# Airy subbands and centroid of the triangular well

## Statement and conventions

An electron in the semiconductor is pressed against a gate oxide by a constant field. The $z$ axis points from the oxide wall, at $z=0$, into the semiconductor. The symbol $q>0$ is the elementary charge, $F>0$ the field magnitude and $m$ the effective mass along $z$. The potential energy is $qFz$ for $z>0$ and infinite for $z<0$. Energies $E$ belong to the motion along $z$ and are counted from the band edge at the wall.

The levels and the mean distances from the wall are

$$E_n=a_n\left(\frac{\hbar^2}{2m}\right)^{1/3}(qF)^{2/3},\qquad \langle z\rangle_n=\frac{2E_n}{3qF},\qquad n=1,2,3,\dots$$

where $-a_n$ are the zeros of the Airy function $\mathrm{Ai}$, ordered so that $a_1<a_2<\dots$. The function is defined by

$$\mathrm{Ai}(x)=\frac{1}{2\pi i}\int_C e^{t^3/3-xt}\,dt .$$

The path $C$ comes in from infinity along the ray $\arg t=-\pi/3$, crosses the positive real axis and leaves along the ray $\arg t=+\pi/3$.

## Scaled equation

Both routes start from

$$-\frac{\hbar^2}{2m}\frac{d^2\psi}{dz^2}+qFz\,\psi=E\psi,\qquad \psi(0)=0,\qquad \int_0^\infty|\psi|^2dz<\infty .$$

Define a length $\ell$ and two pure numbers:

$$\ell=\left(\frac{\hbar^2}{2mqF}\right)^{1/3},\qquad \zeta=\frac{z}{\ell},\qquad \varepsilon=\frac{E}{qF\ell}.$$

This choice makes $\hbar^2/(2m\ell^2)=qF\ell$. Dividing the equation by $qF\ell$ gives

$$-\psi''+\zeta\psi=\varepsilon\psi,\qquad \psi(0)=0, \tag{1}$$

with primes for derivatives with respect to $\zeta$. Equation (1) contains no material parameter. Its eigenvalues $\varepsilon_n$ are therefore pure numbers, and

$$E_n=\varepsilon_n\,qF\ell=\varepsilon_n\left(\frac{\hbar^2}{2m}\right)^{1/3}(qF)^{2/3}. \tag{2}$$

Two tasks remain: to show that $\varepsilon_n=a_n$, and to find the centroid.

## Route one: Airy functions and their integrals

### Levels

Put $x=\zeta-\varepsilon$. Equation (1) becomes the Airy equation

$$\frac{d^2\psi}{dx^2}=x\psi ,$$

whose general solution is $\psi=A\,\mathrm{Ai}(x)+B\,\mathrm{Bi}(x)$. As $x\to+\infty$, $\mathrm{Ai}$ decays and $\mathrm{Bi}$ grows without bound. Square integrability requires $B=0$. The wall lies at $x=-\varepsilon$, so the remaining condition is

$$\mathrm{Ai}(-\varepsilon)=0 .$$

The solutions are $\varepsilon=a_n$, and equation (2) gives the stated energies.

All these numbers are positive. To see this, multiply (1) by the real function $\psi$ and integrate by parts. The boundary terms vanish at the wall and at infinity, which leaves

$$\varepsilon\int_0^\infty\psi^2d\zeta=\int_0^\infty\left(\psi'^2+\zeta\psi^2\right)d\zeta>0 .$$

The sequence is also infinite. For $x<-1$ the Airy equation reads $\psi''=-|x|\psi$ with $|x|>1$. Sturm's comparison theorem, applied against $y''=-y$, places a zero of $\mathrm{Ai}$ between any two neighbouring zeros of a sine in that region.

### Normalisation

The Airy equation, $\mathrm{Ai}''=x\,\mathrm{Ai}$, gives

$$\frac{d}{dx}\left[x\,\mathrm{Ai}^2-\mathrm{Ai}'^2\right]=\mathrm{Ai}^2+2x\,\mathrm{Ai}\,\mathrm{Ai}'-2x\,\mathrm{Ai}\,\mathrm{Ai}'=\mathrm{Ai}^2 .$$

Integrate from $-a_n$ to infinity. The bracket vanishes at the upper end, and $\mathrm{Ai}(-a_n)=0$ at the lower end, so

$$\int_{-a_n}^{\infty}\mathrm{Ai}^2(x)\,dx=\mathrm{Ai}'(-a_n)^2 .$$

The right side is nonzero, because a solution that vanishes together with its slope at one point vanishes everywhere. The normalised wave function is

$$\psi_n(z)=\frac{\mathrm{Ai}(z/\ell-a_n)}{\sqrt{\ell}\,|\mathrm{Ai}'(-a_n)|}.$$

### Centroid

The first moment follows from a second antiderivative. Differentiate

$$G(x)=\tfrac13\left[\mathrm{Ai}\,\mathrm{Ai}'-x\,\mathrm{Ai}'^2+x^2\mathrm{Ai}^2\right]$$

term by term:

- $(\mathrm{Ai}\,\mathrm{Ai}')'=\mathrm{Ai}'^2+x\,\mathrm{Ai}^2$
- $(-x\,\mathrm{Ai}'^2)'=-\mathrm{Ai}'^2-2x^2\mathrm{Ai}\,\mathrm{Ai}'$
- $(x^2\mathrm{Ai}^2)'=2x\,\mathrm{Ai}^2+2x^2\mathrm{Ai}\,\mathrm{Ai}'$

The sum is $3x\,\mathrm{Ai}^2$, so $G'=x\,\mathrm{Ai}^2$. At the wall $G(-a_n)=\tfrac13a_n\mathrm{Ai}'(-a_n)^2$, and $G\to0$ at infinity. Hence

$$\int_{-a_n}^{\infty}x\,\mathrm{Ai}^2(x)\,dx=-\frac{a_n}{3}\,\mathrm{Ai}'(-a_n)^2 .$$

Division by the normalisation integral gives $\langle x\rangle=-a_n/3$. Since $\zeta=x+a_n$,

$$\langle z\rangle_n=\ell\left(a_n-\frac{a_n}{3}\right)=\frac{2a_n\ell}{3}=\frac{2E_n}{3qF},$$

where the last step uses $E_n=a_nqF\ell$.

## Route two: Laplace transform and response to the field

### A first-order equation

The potential is linear in $\zeta$, so a Laplace transform lowers the order of the differential equation from two to one. For $\mathrm{Re}\,s>0$ define

$$\phi(s)=\int_0^\infty e^{-s\zeta}\psi(\zeta)\,d\zeta .$$

The integral exists for every square-integrable $\psi$. The Cauchy–Schwarz inequality gives

$$|\phi(s)|\le\frac{\|\psi\|}{\sqrt{2\,\mathrm{Re}\,s}},\qquad \|\psi\|^2=\int_0^\infty|\psi|^2d\zeta . \tag{3}$$

Transforming $\psi''$ takes two integrations by parts, whose terms at infinity must vanish. Equation (1) gives

$$\psi'(\zeta)=\psi'(0)+\int_0^\zeta(y-\varepsilon)\psi(y)\,dy .$$

By Cauchy–Schwarz again, $\psi'$ grows no faster than a power of $\zeta$, and so does $\psi$. The factor $e^{-s\zeta}$ removes both at infinity. With $c=\psi'(0)$ and $\psi(0)=0$, the transform of $\psi''$ is $s^2\phi-c$. The transform of $\zeta\psi$ is $-d\phi/ds$. Equation (1) turns into

$$\frac{d\phi}{ds}+(s^2+\varepsilon)\phi=c . \tag{4}$$

### Quantisation

Multiply (4) by $e^{s^3/3+\varepsilon s}$:

$$\frac{d}{ds}\left[e^{s^3/3+\varepsilon s}\phi(s)\right]=c\,e^{s^3/3+\varepsilon s}.$$

Integrate along $C$, drawn inside the half-plane $\mathrm{Re}\,s>0$. On its two rays $s=re^{\pm i\pi/3}$, so $s^3=-r^3$ and the exponential tends to zero as $r\to\infty$. By (3), $\phi$ stays bounded there. The bracket vanishes at both ends of the path, and

$$0=c\int_Ce^{s^3/3+\varepsilon s}\,ds=2\pi i\,c\,\mathrm{Ai}(-\varepsilon).$$

If $c$ were zero, both $\psi$ and $\psi'$ would vanish at the wall and $\psi$ would vanish everywhere. Thus $c\ne0$, and every bound state satisfies $\mathrm{Ai}(-\varepsilon)=0$.

The integrand on the right is analytic everywhere, so the path may be drawn through the origin. Adding the two rays gives a real form of the condition:

$$\mathrm{Ai}(-\varepsilon)=\frac1\pi\int_0^\infty e^{-r^3/3+\varepsilon r/2}\sin\left(\frac{\pi}{3}+\frac{\sqrt3}{2}\,\varepsilon r\right)dr=0 .$$

### Each zero gives a state

For the converse, let $\mathrm{Ai}(-\varepsilon)=0$, write $y=\zeta-\varepsilon$ and take

$$\psi(\zeta)=\frac1{2\pi i}\int_Ce^{t^3/3-yt}\,dt .$$

Differentiation under the integral gives

$$\psi''-y\psi=\frac1{2\pi i}\int_C\frac{d}{dt}\,e^{t^3/3-yt}\,dt=0 ,$$

which is equation (1). The function vanishes at the wall by the choice of $\varepsilon$.

It is also square integrable. For $y>0$, move $C$ to the vertical line $t=\sqrt y+iv$. The connecting segments lie at heights $\pm U$ and have real parts $p$ between $\sqrt y$ and $U/\sqrt3$. On them

$$\mathrm{Re}\,\frac{t^3}{3}=\frac{p^3}{3}-pU^2\le-\frac89\,pU^2 ,$$

so their contribution vanishes as $U\to\infty$. On the vertical line the real part of the exponent is $-\tfrac23y^{3/2}-\sqrt y\,v^2$. The Gaussian integral over $v$ then gives

$$|\psi|\le\frac{e^{-\frac23y^{3/2}}}{2\sqrt\pi\,y^{1/4}} .$$

The derivative $\psi'$ carries an extra factor $-t$ in the integrand and decays by the same estimate. Hence $\varepsilon_n=a_n$, and (2) gives the energies.

### Centroid from the field derivative

Let $H(F)$ be the Hamiltonian and $\psi_n$ its normalised eigenfunction. Differentiate $E_n=\langle\psi_n|H|\psi_n\rangle$ with respect to $F$. Both $\psi_n$ and $\partial\psi_n/\partial F$ vanish at the wall, because $\psi_n(0)=0$ at every $F$, and both decay at infinity. $H$ is therefore Hermitian between them, and the terms that contain $\partial\psi_n/\partial F$ combine to

$$E_n\frac{\partial}{\partial F}\langle\psi_n|\psi_n\rangle=0 .$$

What remains is the Hellmann–Feynman theorem:

$$\frac{dE_n}{dF}=\left\langle\frac{\partial H}{\partial F}\right\rangle=q\langle z\rangle_n .$$

Equation (2) states that $E_n\propto F^{2/3}$, so $dE_n/dF=2E_n/(3F)$. Therefore

$$\langle z\rangle_n=\frac{2E_n}{3qF}.$$

No integral over an Airy function enters this step.

## What each route assumes

**Shared premises.**

- The motion along $z$ separates from the motion in the plane and has one constant mass $m$.
- The field $F$ is the same at every $z>0$ and does not depend on the charge in the subbands.
- The wall is infinitely high, which sets $\psi(0)=0$.
- The state is square integrable.

**Route one** also takes from the theory of the Airy equation that $\mathrm{Ai}$ and $\mathrm{Bi}$ span its solutions, that $\mathrm{Ai}$ and $\mathrm{Ai}'$ decay fast enough to remove the boundary terms, and that $\mathrm{Bi}$ grows. Its centroid rests on the explicit wave function.

**Route two** needs the contour definition of $\mathrm{Ai}$ and derives the decay from it. Its transform becomes a first-order equation because the potential is linear. Its centroid needs the power law $E_n\propto F^{2/3}$ and a boundary condition that does not change with $F$; it does not need the values of $a_n$.

## Values for a model of Si (100)

The model describes the unprimed valleys by an assumed mass of 0.916 $m_0$ along the surface normal, where $m_0$ is the free-electron mass. The field is 5 × 10⁵ V/cm. The scales are $\ell=$ 0.940 nm and $qF\ell=$ 47.0 meV.

| $n$ | $a_n$ | $E_n$ (meV) | $\langle z\rangle_n$ (nm) |
|---|---|---|---|
| 1 | 2.3381 | 110 | 1.47 |
| 2 | 4.0879 | 192 | 2.56 |
| 3 | 5.5206 | 260 | 3.46 |

The mean potential energy is $qF\langle z\rangle_n=2E_n/3$, so the mean kinetic energy is $E_n/3$. At fixed mass the energies scale as $F^{2/3}$ and the centroids as $F^{-1/3}$: a field eight times larger raises each level by a factor of 4 and halves its distance from the wall.

Energy is plotted against the distance $z$ from the wall, for a mass of 0.916 $m_0$ and a field of 5 × 10⁵ V/cm: the straight line is the potential energy $qFz$, and each density is drawn upwards from its level as $E_n+qF\ell^2|\psi_n|^2$. The points mark the centroids at the heights $E_n$, each at two thirds of the distance at which the potential energy reaches that level. Higher states spread further from the wall, and each density has a tail beyond the point where $qFz=E_n$.

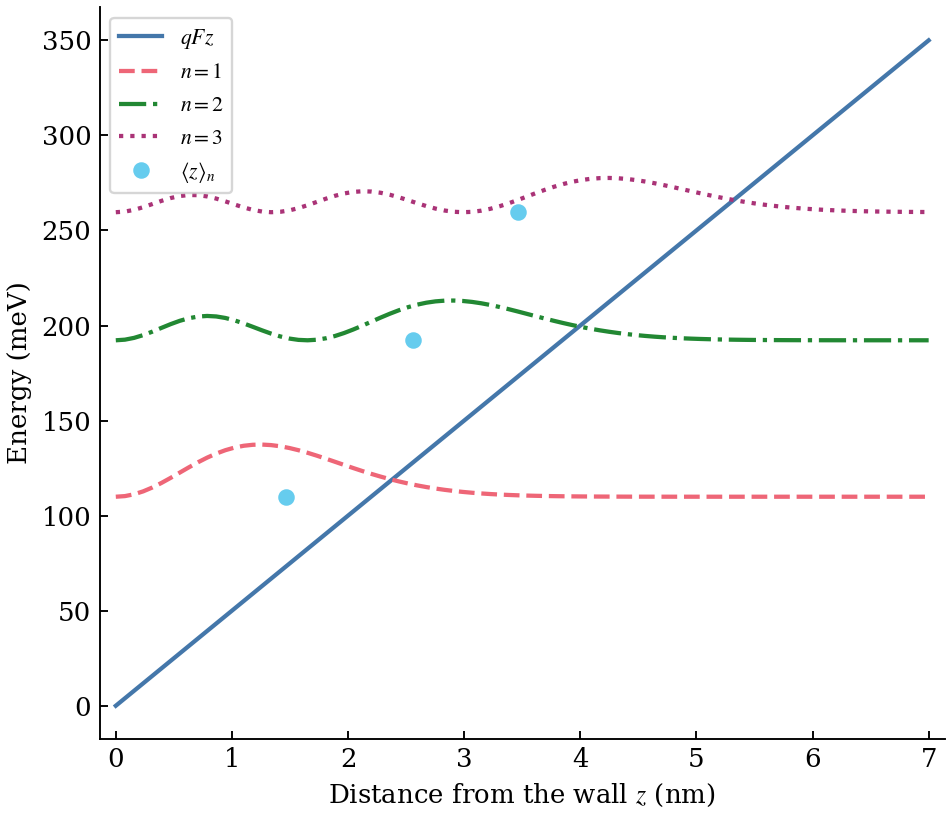

## The centroid as an oxide thickness

Let $N$ electrons per area occupy the lowest subband, and let $\kappa_s$ be the relative permittivity of the semiconductor. The part $\varphi$ of the electrostatic potential that these electrons produce obeys

$$\kappa_s\varepsilon_0\frac{d^2\varphi}{dz^2}=qN|\psi_1|^2 ,$$

where $\varepsilon_0$ is the vacuum permittivity. Take their field to be zero deep in the semiconductor. Integration by parts then gives the drop across the layer:

$$\varphi(0)-\varphi(\infty)=\int_0^\infty z\,\frac{d^2\varphi}{dz^2}\,dz=\frac{qN\langle z\rangle_1}{\kappa_s\varepsilon_0}.$$

An oxide layer of thickness $t$ and relative permittivity $\kappa_{ox}$, with displacement $qN$, has the drop $qNt/(\kappa_{ox}\varepsilon_0)$. The two drops are equal for

$$t=\frac{\kappa_{ox}}{\kappa_s}\,\langle z\rangle_1 .$$

With $\kappa_s=$ 11.7 for Si at 300 K (compiled value, Ioffe Institute) and a model oxide of assumed $\kappa_{ox}=$ 4, the thickness is $t=$ 0.501 nm. This equates voltage drops at a given charge. The differential drop per added charge $q\,dN$ is

$$\frac{1}{\kappa_s\varepsilon_0}\left(\langle z\rangle_1+N\frac{d\langle z\rangle_1}{dN}\right),$$

and its second term vanishes when $F$ is held fixed, as in this model.